# Why does injecting interstitials slow a dopant down, and can more injection speed it up again?

**Question.** A buried antimony layer in silicon is oxidised in dry oxygen at 1100 °C. I take it as a premise that the oxidation raises the self-interstitial concentration to $C_I = S\,C_I^*$ with $S>1$, where the star marks an inert anneal at the same temperature. I also assume that the dopant can move with interstitials and with vacancies. How does its diffusivity depend on $S$, which property of the dopant decides between enhancement and retardation, and what does a measured retardation say about the mechanism?

---

## Answer

Let $f$ be the fraction of the inert diffusivity $D^*$ that is carried by interstitials. With interstitials and vacancies in local equilibrium with each other,

$$\boxed{\frac{D}{D^*}=fS+\frac{1-f}{S}}$$

For a small excess $s=S-1$ this becomes $1+(2f-1)s$. The initial response is therefore enhancement for $f>1/2$ and retardation for $f<1/2$. The derivation follows.

### Premises

1. The dopant A sits on lattice sites with concentration $C_A$. It moves as a dopant–interstitial pair AI or a dopant–vacancy pair AV. The pairs are so dilute that $C_A$ may stand for the total dopant concentration.
2. The silicon is intrinsic at the anneal temperature. The Fermi level is then uniform relative to the bands, there is no built-in field, and the charge states of each defect have fixed proportions. Each concentration below is a sum over charge states.
3. Pairing is fast compared with the motion of the dopant profile, and all defects are dilute, so that the law of mass action holds.
4. Recombination and generation of interstitial–vacancy couples are fast enough to keep I and V in local equilibrium.
5. $C_I$ and $C_V$ are uniform across the dopant layer. They may depend on time.

### Step 1: from pairs to a diffusivity

Mass action for A + I ⇌ AI and A + V ⇌ AV gives

$$C_{AI}=K_I C_A C_I,\qquad C_{AV}=K_V C_A C_V .$$

The constants $K_I$ and $K_V$ depend on temperature and Fermi level, which are the same in the oxidising and the inert anneal. If the pairs have diffusivities $d_{AI}$ and $d_{AV}$, the dopant flux along $x$ is

$$J=-d_{AI}\frac{\partial C_{AI}}{\partial x}-d_{AV}\frac{\partial C_{AV}}{\partial x}.$$

By premise 5 the factors $C_I$ and $C_V$ can be taken out of the derivatives:

$$J=-\left(d_{AI}K_IC_I+d_{AV}K_VC_V\right)\frac{\partial C_A}{\partial x}.$$

The bracket is the dopant diffusivity $D$. In the inert anneal it equals

$$D^*=d_{AI}K_IC_I^*+d_{AV}K_VC_V^* .$$

Define the interstitial fraction by

$$f=\frac{d_{AI}K_IC_I^*}{D^*},\qquad 0\le f\le 1,$$

so that the vacancy term is $(1-f)D^*$. Dividing $D$ by $D^*$ then gives

$$\frac{D}{D^*}=f\,\frac{C_I}{C_I^*}+(1-f)\,\frac{C_V}{C_V^*}=fS_I+(1-f)S_V .$$

Here $S_I=S$ and $S_V=C_V/C_V^*$. So far the two ratios are independent.

### Step 2: recombination ties the vacancies to the interstitials

A dilute defect X has a chemical potential that varies as $k_BT\ln C_X$. In full equilibrium the free energy is stationary against creating one more defect, so the potential vanishes at $C_X=C_X^*$. Hence

$$\mu_X=k_BT\ln\frac{C_X}{C_X^*}.$$

One recombination event removes one interstitial and one vacancy and restores perfect lattice. It changes the free energy by $-(\mu_I+\mu_V)$. Local equilibrium means that this change is zero:

$$k_BT\ln(S_IS_V)=0\quad\Longrightarrow\quad S_IS_V=1 .$$

This condition fixes the product and leaves $S$ itself free, to be set by the injection at the surface. Inserting $S_V=1/S$ into the result of step 1 gives the boxed formula. I write $\rho(S)$ for this ratio $D/D^*$.

### Step 3: the initial response

Put $S=1+s$ and use the identity $1/(1+s)=1-s+s^2/(1+s)$:

$$\rho=1+(2f-1)s+\frac{(1-f)s^2}{1+s}.$$

No term has been dropped. For $f\neq 1/2$ the linear term dominates the last one when

$$0<s\ll\frac{|2f-1|}{1-f}\qquad(f<1),$$

because the ratio of the last term to the linear one has magnitude below $(1-f)s/|2f-1|$. For $f=1$ the last term is zero. The sign of $f-1/2$ thus decides the initial response. At $f=1/2$ the linear term vanishes and $\rho=1+s^2/[2(1+s)]$, which is an enhancement of second order.

### Step 4: strong injection

Collecting the terms of $\rho-1$ over a common denominator gives

$$\rho-1=\frac{s\,[\,fs-(1-2f)\,]}{1+s}.$$

For $s>0$ the sign is that of the square bracket, which leaves three cases:

- **$f\ge 1/2$:** the dopant is enhanced at every $S>1$.
- **$0<f<1/2$:** it is retarded for $1<S<(1-f)/f$ and enhanced beyond that.
- **$f=0$:** $\rho=1/S$, so it is retarded at every $S>1$.

The shape of the curve becomes plain for $0<f<1$ with the definition

$$S_m=\sqrt{\frac{1-f}{f}} .$$

Then $fS=\sqrt{f(1-f)}\,(S/S_m)$ and $(1-f)/S=\sqrt{f(1-f)}\,(S_m/S)$. Their sum is

$$\rho=2\sqrt{f(1-f)}\;\cosh\!\left(\ln\frac{S}{S_m}\right).$$

The hyperbolic cosine is smallest, with value 1, at zero argument. The lowest ratio is therefore

$$\rho_{\min}=2\sqrt{f(1-f)}\quad\text{at}\quad S=S_m .$$

The cosine is also even, so $S$ and $S_m^2/S$ give the same diffusivity. The partner of $S=1$ is $S_m^2=(1-f)/f$, which is the crossing point found above.

The two curves with $0<f<1/2$ dip below the inert value and rise through it again at stronger injection. Each curve gives $\rho$ against $S$ at a fixed $f$, with both axes logarithmic. For $f=0$ the ratio only falls, and for $f=1/2$ it only rises.

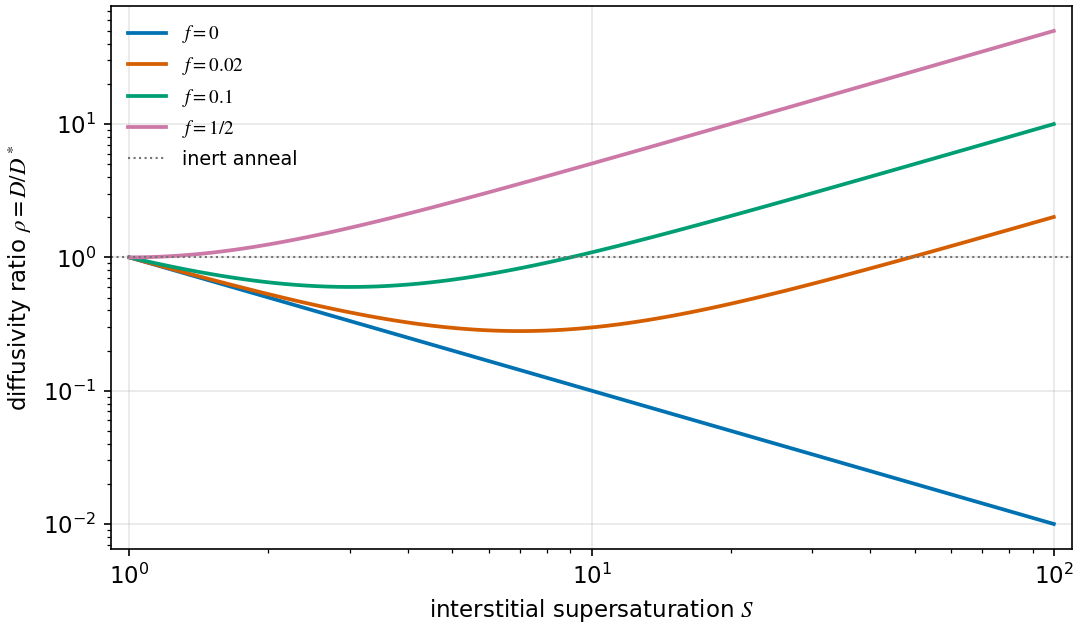

### Why the curve turns round

Under injection the interstitial share of the diffusivity is no longer $f$. It is

$$\varphi=\frac{fS}{fS+(1-f)/S}.$$

Differentiating the boxed formula gives

$$\frac{d\ln\rho}{d\ln S}=\frac{fS-(1-f)/S}{fS+(1-f)/S}=2\varphi-1 .$$

This extends the rule of step 3 to any $S$: a little more injection speeds the dopant up if interstitials carry more than half of its *present* diffusivity. At $S=1$ the share is $f$. For $0<f<1/2$ it grows with $S$ and reaches one half at $S_m$, where the retardation stops deepening.

### Step 5: what a measured retardation says about $f$

Let the layer be buried deeply enough that its concentration and slope vanish before the surface is reached. Conservation of dopant gives $\partial C_A/\partial t=D(t)\,\partial^2C_A/\partial x^2$. Two integrations by parts show that the total dose and the mean depth $\bar x$ stay constant, and that

$$\int (x-\bar x)^2\frac{\partial^2C_A}{\partial x^2}\,dx=2\int C_A\,dx .$$

The variance $\sigma^2$ of the profile therefore grows at the rate $2D(t)$. With initial variance $\sigma_0^2$ and anneal time $t$,

$$\sigma^2=\sigma_0^2+2D^*t\,\bar\rho,\qquad \bar\rho=\frac1t\int_0^t\rho\,dt' .$$

An inert anneal of the same duration has $\bar\rho=1$. Comparing the two samples yields

$$\bar\rho=\frac{\sigma_{\rm ox}^2-\sigma_0^2}{\sigma_{\rm inert}^2-\sigma_0^2}.$$

Now suppose that $\bar\rho<1$ is found while $S\ge1$ throughout. Then $\rho<1$ at some time, and step 4 requires $f<1/2$. Since $\rho\ge2\sqrt{f(1-f)}$ at each instant, the average obeys the same bound. Squaring gives $f^2-f+\bar\rho^2/4\ge0$, and the branch with $f<1/2$ is

$$f\le f_{\max}=\frac{1-\sqrt{1-\bar\rho^{\,2}}}{2}.$$

This upper bound needs no value of $S$, and it holds for a supersaturation that changes during the oxidation.

### Numerical illustration: a model antimony layer at 1100 °C

Take a layer with $\sigma_0$ = 20 nm, oxidised for 3600 s. The model assumes $f$ = 0.02, a constant supersaturation $S$ = 3 and an inert diffusivity $D^*$ = 10⁻¹⁴ cm²/s. All results below belong to this model.

The interstitial chemical potential is $k_BT\ln S$ = 0.130 eV, and the vacancy potential is its negative. The two contributions to the diffusivity ratio are

- interstitials: $fS$ = 0.0600,
- vacancies: $(1-f)/S$ = 0.327.

Their sum is $\rho$ = 0.387, so the layer is retarded. The linear formula would give −0.920, a negative diffusivity. The excess $s$ = 2.0 lies above $|2f-1|/(1-f)$ = 0.980, so the condition of step 3 is not met and the full formula is needed.

| Quantity | Value |
|---|---|
| Final $\sigma$, inert anneal | 87.2 nm |
| Final $\sigma$, oxidising anneal | 56.4 nm |
| Interstitial share $\varphi$ under oxidation | 0.155 |
| Lowest possible ratio $\rho_{\min}$ | 0.280 |
| Supersaturation $S_m$ at that minimum | 7 |
| Other supersaturation with the same $\rho$ | 16.3 |
| Supersaturation where enhancement begins | 49 |

The share $\varphi$ is below one half, so stronger injection would retard this layer further until $S$ reaches $S_m$. Someone who knew the three widths $\sigma_0$, $\sigma_{\rm inert}$ and $\sigma_{\rm ox}$, and that $S\ge1$, would recover $\bar\rho$ = 0.387 and conclude that $f\le$ 0.0389. The assumed $f$ = 0.02 satisfies this bound.